# Coupling and pump strength of a micromaser from its photon statistics

A micromaser is one cavity mode pumped by excited two-level atoms that cross it one at a time. On this page we infer the atom–field coupling, the pump strength and the cavity loss rate from the mean and the variance of the photon number, and from them we locate the threshold. The inference is anchored at the operating point where the variance equals the mean. There, as we derive below, the mean measures the pump strength and the ratio of variance to mean measures the coupling.

## 1. Data and task

The values in this section were made for the exercise and are rounded as measured values would be.

Atoms arrive at the rate $r$ = 1200 s⁻¹, known to 1 %. Two runs, A and B, differ in the transit time $\tau$ and in nothing else. Each transit time is calibrated to 0.2 %, and all calibration errors are independent. In each run the photon number is read $M$ = 2500 times without detection error. The field returns to its steady state between readings, so the readings are independent. Every uncertainty on this page is one standard error.

| Run | $\tau$ (µs) | Sample mean $\bar n$ | Sample variance $v$ |
|---|---|---|---|
| A | 5.00 | 95.45 | 94.7 |
| B | 8.00 | 68.55 | 30.1 |

The Fano factor is $F=v/\bar n$, and a field with $F<1$ is called sub-Poissonian. The task has three parts:

1. From run A, find the coupling $g$, the photon loss rate $\kappa$ and the number $N=r/\kappa$ of atoms per photon lifetime (also written $N_{\rm ex}$), with their errors.
2. Use run B to reduce the error of $g$.
3. Find the transit time at threshold, and test the model against the two Fano factors.

## 2. Model and conventions

We adopt four premises.

- The mode is resonant with the atoms, and the interaction is $H=\hbar g\,(a^\dagger\sigma_-+a\,\sigma_+)$. Here $a$ annihilates a photon and $\sigma_\pm$ raise and lower the atom. The coupling $g$ is an angular frequency, and we quote $g/2\pi$.
- Atoms enter in the upper level at Poisson-distributed times. Each feels a constant $g$ for the same time $\tau$ and has no other decay channel.
- Each photon is lost at the rate $\kappa$ to a reservoir at zero temperature, so $n_{\rm th}=0$.
- Both $r\tau$ and $\kappa\bar n\tau$ are much smaller than 1. We therefore leave out the overlap of two atoms and the loss of photons during a transit.

The interaction couples the upper level with $n$ photons to the lower level with $n+1$ photons, with matrix element $\hbar g\sqrt{n+1}$. An atom that finds $n$ photons thus leaves one behind with probability $w_{n+1}$, where $w_n=\sin^2(g\tau\sqrt n)$. The photon-number probabilities $p_n$ obey

$$\dot p_n=r\,(w_np_{n-1}-w_{n+1}p_n)+\kappa\,[(n+1)p_{n+1}-np_n].\tag{1}$$

Multiplying by $n$ and summing gives, in the steady state, the balance of gain and loss,

$$\bar n=N\langle w_{n+1}\rangle .\tag{2}$$

Since $w_n\le1$, it follows that $\kappa\bar n\tau\le r\tau$. The longer transit time has $r\tau$ = 0.0096, so the data meet both parts of the last premise.

Define the pump parameter $\theta$, the scaled photon number $y$ and the gain function $G$ by

$$\theta=g\tau\sqrt N,\qquad y=\frac nN,\qquad G(y)=\sin^2(\theta\sqrt y).$$

No probability flows below $n=0$, so in the steady state the net flow between each pair of neighbouring photon numbers vanishes. This gives

$$\frac{p_n}{p_{n-1}}=\frac{Nw_n}{n}=\frac{G(y)}{y}.\tag{3}$$

## 3. The forward problem for large $N$

### Threshold and mean

Using $\sin^2z\le z^2$ in (2) gives $\bar n\le\theta^2(\bar n+1)$. For $\theta<1$ the mean is therefore at most $\theta^2/(1-\theta^2)$, and $\bar n/N$ tends to zero as $N$ grows at fixed $\theta$.

The ratio (3) tends to $\theta^2$ as $y\to0$. For $\theta>1$ the probabilities thus rise at first, and they peak where the ratio falls through 1. Calling that position $y=x$, we have

$$x=\sin^2(\theta\sqrt x).\tag{4}$$

The threshold is $\theta=1$. Above it, $x=\bar n/N$ to leading order. The angle $\varphi=\theta\sqrt x=g\tau\sqrt{Nx}$ puts the solutions of (4) in parametric form:

$$x=\sin^2\varphi,\qquad \theta=\frac{\varphi}{|\sin\varphi|}.\tag{5}$$

We call $0<\varphi<\pi$ the first branch. Along it $\theta$ rises monotonically from 1 to infinity.

### Fano factor

At the peak $G(x)=x$, so the logarithm of the ratio (3) vanishes there and has the slope $-(1-G')/x$ in $y$, where $G'$ is the derivative of $G$ at $x$. Summing this linear function over photon numbers gives a Gaussian,

$$\ln p_n=\text{const}-\frac{(1-G')\,(n-Nx)^2}{2Nx}.$$

Its variance is $Nx/(1-G')$, so that

$$F=\frac{1}{1-G'}=\left[1-\frac{\theta\sin(2\theta\sqrt x)}{2\sqrt x}\right]^{-1}=\frac{1}{1-\varphi\cot\varphi}.\tag{6}$$

A field with a single peak is sub-Poissonian where the gain falls with photon number, $G'<0$. On the first branch this is the range $\pi/2<\varphi<\pi$.

The boundary $\varphi=\theta=\pi/2$ is the **Poisson point**. There $x=1$, $G'=0$ and $F=1$, and (3) agrees with the Poisson ratio $N/n$ to first order in $(n-N)/N$. Expanding (5) about this point gives

$$x\simeq1-(\theta-\pi/2)^2 .$$

The mean is stationary in $\theta$ at the Poisson point, so to first order it carries no information on $g$.

### Which peak is occupied

Equation (5) has further solutions with $\varphi>\pi$. A new peak appears at each minimum of $\varphi/|\sin\varphi|$, that is, where $\tan\varphi=\varphi$. The second peak appears at $\theta$ = 4.60 and the third at $\theta$ = 7.79.

To compare their heights, sum the logarithm of (3) and replace the sum by an integral. This gives $p_n\propto e^{NS}$ with

$$S=\frac{2}{\theta^2}\int_0^{\theta\sqrt y}u\,\ln\frac{\theta^2\sin^2u}{u^2}\,du .\tag{7}$$

In carrying the integral through the zeros of the sine we suppose that no integer $n$ lies so close to a zero of $w_n$ that the chain (3) is cut. For large $N$ the peak with the largest $S$ then carries the probability.

Let $J$ be the integral in (7) taken from the angle $\varphi_1$ of the first peak to the angle $\varphi_2$ of the second. The integrand vanishes at both limits, so $dJ/d\theta=(\varphi_2^2-\varphi_1^2)/\theta>0$, and $J$ has at most one zero. Solving numerically places it at $\theta$ = 7.45. The steady state jumps to the second branch there, and it lies on the first branch between threshold and that value.

The inversion takes as a premise that the first peak alone carries the probability. If a single peak carries it and has $F=1$, we can prove that this peak is the first. By (6) the other solutions of $F=1$ are $\varphi=\theta=(k+\tfrac12)\pi$ with $k=1,2,\dots$ Consider the part of the integral in (7) from $\varphi-\pi$ to $\varphi$. This interval is symmetric about $k\pi$, and the average of $\ln\sin^2u$ over a period is $-2\ln2$. Together with $\ln z\le z-1$ this gives

$$\int_{\varphi-\pi}^{\varphi}u\left[\ln\sin^2u+2\ln\frac{\varphi}{u}\right]du\le-2k\pi^2\ln2+\pi^2<0 .$$

A smaller photon number therefore has a larger $S$, and none of these solutions is the occupied peak.

### Offset of the mean

To use a mean that is known to a fraction of a photon, we need the term that follows $Nx$. Write $\bar n=Nx+\Delta$ and insert $w_{n+1}=G\big((n+1)/N\big)$ into (2). Expand $G$ about $x$, use the variance $FNx$, and keep the terms that survive as $N\to\infty$:

$$Nx+\Delta=Nx+G'\,(\Delta+1)+\tfrac12\,xF\,G'' .$$

Differentiating $G$ twice gives $xG''=(2\varphi^2\cos2\varphi-\varphi\sin2\varphi)/(4\sin^2\varphi)$, and (6) gives $FG'=F-1$. Hence

$$\Delta(\varphi)=F-1+F^2\,\frac{2\varphi^2\cos2\varphi-\varphi\sin2\varphi}{8\sin^2\varphi}.\tag{8}$$

At the Poisson point $\Delta=-\pi^2/16$. We write $m=\bar n-\Delta=Nx$ for the mean with this offset removed.

## 4. Inverting one run

The Fano factor depends on $\varphi$ alone, and

$$D(\varphi)\equiv\frac{d(1/F)}{d\varphi}=\frac{\varphi-\sin\varphi\cos\varphi}{\sin^2\varphi}.\tag{9}$$

This is positive on the first branch, where $1/F$ runs from 0 to infinity. Each positive $F$ therefore belongs to one angle. The inversion has three steps: solve (6) for $\varphi$, subtract the offset (8) from the mean to get $m$, and evaluate

$$N=\frac{m}{\sin^2\varphi},\qquad g=\frac{\varphi}{\tau\sqrt m},\qquad \kappa=\frac rN .\tag{10}$$

The transit time does not enter $N$ or $\kappa$, and the arrival rate does not enter $N$ or $g$.

## 5. How the errors carry through

### Errors of the data

For many independent readings from a Gaussian distribution, the sample mean and the sample variance are independent, with standard errors $\sqrt{v/M}$ and $v\sqrt{2/M}$. The relative error of the mean is that of the variance times $\sqrt{F/2\bar n}$. To leading order in $1/N$ the error of $F$ therefore comes from the variance and is uncorrelated with that of the mean:

$$\sigma_{\bar n}=\sqrt{\frac vM},\qquad \sigma_F=F\sqrt{\frac2M}.\tag{11}$$

| Run | $\bar n$ | $F$ |
|---|---|---|
| A | 95.45 ± 0.19 | 0.992 ± 0.028 |
| B | 68.55 ± 0.11 | 0.439 ± 0.012 |

### Errors of the parameters

Let $\delta$ denote a small change. We work to first order in the changes and to leading order in $1/N$. The offset is of order 1 while $m$ is of order $N$, so we set $\delta m=\delta\bar n$. From (9),

$$\delta\varphi=-\frac{\delta F}{F^2D},\qquad \sigma_\varphi=\frac{1}{FD}\sqrt{\frac2M}.\tag{12}$$

Logarithmic differentiation of (10) and (5) gives

$$\frac{\delta N}{N}=\frac{\delta\bar n}{m}-2\cot\varphi\;\delta\varphi,\qquad \frac{\delta g}{g}=\frac{\delta\varphi}{\varphi}-\frac{\delta\bar n}{2m}-\frac{\delta\tau}{\tau},\qquad \frac{\delta\theta}{\theta}=\frac{\delta\varphi}{F\varphi},\tag{13}$$

and $\delta\kappa/\kappa=\delta r/r-\delta N/N$. The terms in each sum are independent, so their standard errors add in quadrature.

At the Poisson point $\cot\varphi=0$ and $D=\pi/2$, and (13) becomes

$$\frac{\delta N}{N}=\frac{\delta\bar n}{m},\qquad \frac{\delta g}{g}=-\frac{4}{\pi^2}\,\delta F-\frac{\delta\bar n}{2m}-\frac{\delta\tau}{\tau},\qquad \delta\theta=-\frac2\pi\,\delta F .\tag{14}$$

The error of the Fano factor drops out of $N$, whose relative error is then $1/\sqrt{NM}$. It does enter $g$, with a relative contribution $(4/\pi^2)\sqrt{2/M}$ that does not shrink as $N$ grows.

Because the first-order term in $\delta\varphi$ vanishes for $N$, we also need the second-order one. Near the Poisson point $1/\sin^2\varphi\simeq1+(\varphi-\pi/2)^2$, so noise in the angle raises the estimate of $N$ on average by the fraction $\sigma_\varphi^2$.

## 6. Run A

Solving (6) gives $\varphi$ = 1.576 ± 0.018, and (5) gives $\theta$ = 1.576 ± 0.018. Run A thus lies at the Poisson point within its standard error. The offset is $\Delta$ = -0.617, larger in magnitude than the standard error of the mean, and removing it gives $m$ = 96.07. Equations (10) and (13) then yield

- $N$ = 96.07 ± 0.20,
- $\kappa$ = 12.49 ± 0.13 s⁻¹,
- $g/2\pi$ = 5.12 ± 0.06 kHz.

The relative errors divide among the sources as follows.

| Source | In $N$ (%) | In $g$ (%) |
|---|---|---|
| Fano factor | 0.018 | 1.14 |
| Mean | 0.20 | 0.10 |
| Transit time | 0 | 0.20 |
| Quadrature sum | 0.20 | 1.17 |

The mean dominates the error of $N$, and the Fano factor dominates that of $g$. The second-order shift of $N$ is $\sigma_\varphi^2$ = 0.033 %. This is less than a fifth of the standard error, and we leave it uncorrected.

## 7. Run B

At fixed $N$ the pump parameter is proportional to $\tau$. Run A therefore puts run B at $\theta\approx$ 2.52, below the value at which a second peak appears. With $N$ known, the mean of run B fixes its angle through

$$N\sin^2\varphi+\Delta(\varphi)=\bar n .\tag{15}$$

At leading order this equation has two roots on the first branch, placed symmetrically about $\pi/2$. By (6) the smaller has $F>1$ and the larger has $F<1$. The Fano factor of run B lies 45 standard errors below 1, which selects the larger root. We find $\varphi$ = 2.128, $\Delta$ = -0.637, $m$ = 69.19 and $\theta$ = 2.508, and $g$ follows from (10).

For the error, differentiate $m=N\sin^2\varphi$ and use $\varphi\cot\varphi=(F-1)/F$:

$$\frac{\delta\varphi}{\varphi}=\frac{F}{2(F-1)}\left(\frac{\delta\bar n}{m}-\frac{\delta N}{N}\right).$$

Here $F$ is the value of (6) at the angle just found. Inserting this into the relation for $\delta g/g$ in (13) gives

$$\frac{\delta g}{g}=\frac{1}{2(F-1)}\left(\frac{\delta\bar n}{m}-F\,\frac{\delta N}{N}\right)-\frac{\delta\tau}{\tau}.\tag{16}$$

The factor $1/(F-1)$ diverges at the Poisson point, in agreement with the stationary mean found in section 3. The two runs thus have separate roles: run A fixes $N$ with no first-order dependence on $g$, and run B converts that value of $N$ into $g$.

The three terms of (16) are independent, because $N$ comes from the other run. The mean of run B contributes 0.14 %, the error of $N$ contributes 0.077 %, and the transit time contributes 0.20 %. The result is

$g/2\pi$ = 5.090 ± 0.013 kHz.

The error is smaller than that from run A by a factor of 4.6, and the calibration of the transit time is now its largest part. The two values of $g/2\pi$ differ by 0.027 kHz, less than the standard error of the first.

## 8. Test against the full distribution

The inversion used the large-$N$ formulas (5), (6) and (8). To measure their error at the inferred parameters, we take $N$ from run A and $g$ from run B and compute the steady state of (1) numerically, without expanding in $1/N$.

| Quantity | Data | Large-$N$ formulas | Steady state of (1) |
|---|---|---|---|
| $\bar n$, run A | 95.45 ± 0.19 | 95.45 | 95.45 |
| $F$, run A | 0.992 ± 0.028 | 1.005 | 1.012 |
| $\bar n$, run B | 68.55 ± 0.11 | 68.55 | 68.55 |
| $F$, run B | 0.439 ± 0.012 | 0.430 | 0.433 |

In every row the last two columns differ by less than half the standard error of the data.

The two means were used to fix the two parameters, so their agreement with the data is built in. The Fano factor of run B entered through the choice of root alone. That of run A entered $N$ with the coefficient $\partial\ln N/\partial F=2\cot\varphi/(F^2D)$ = −0.0065. Both Fano factors therefore remain as tests of the model, and each agrees with the steady state of (1) within one standard error.

## 9. The threshold

At the given arrival rate, $\theta=1$ is reached at the transit time

$$\tau_{\rm th}=\frac{1}{g\sqrt N}.$$

The errors of $g$ and $N$ are correlated through (16), with correlation coefficient 0.30. We therefore insert (16) into $\delta\tau_{\rm th}/\tau_{\rm th}=-\delta g/g-\delta N/2N$ before adding in quadrature:

$$\frac{\delta\tau_{\rm th}}{\tau_{\rm th}}=\frac{\delta\tau}{\tau}-\frac{1}{2(F-1)}\left(\frac{\delta\bar n}{m}-\frac{\delta N}{N}\right),\tag{17}$$

where $\tau$, $\bar n$, $m$ and $F$ belong to run B. The three changes on the right are independent, and we obtain

$\tau_{\rm th}$ = 3.190 ± 0.010 µs.

The Poisson point lies at $(\pi/2)\,\tau_{\rm th}$ = 5.011 ± 0.015 µs. In the large-$N$ description the field has $F>1$ between these two transit times, as (6) requires for a gain that rises with photon number. Beyond the Poisson point the gain at the first peak falls with photon number, and the field is sub-Poissonian as long as that peak alone carries the probability.

The transit time $\tau=\theta\,\tau_{\rm th}$ is varied in the figure at fixed $\tau_{\rm th}$ = 3.190 µs, and the curves show the scaled mean $x$ from (5) and the Fano factor $F$ from (6) on the first branch. The Fano factor falls through 1 at the Poisson point, where $x$ has its maximum. The two measured Fano factors lie close to the curve for $F$: run A sits at the Poisson point, where the mean fixes $N$, and run B lies beyond it, where the mean falls with $g\tau$ and so measures $g$.

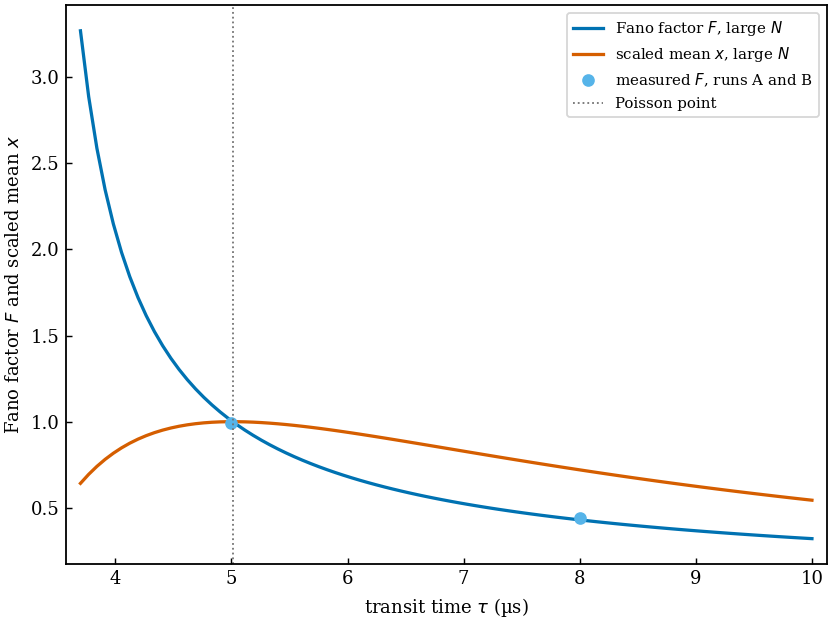

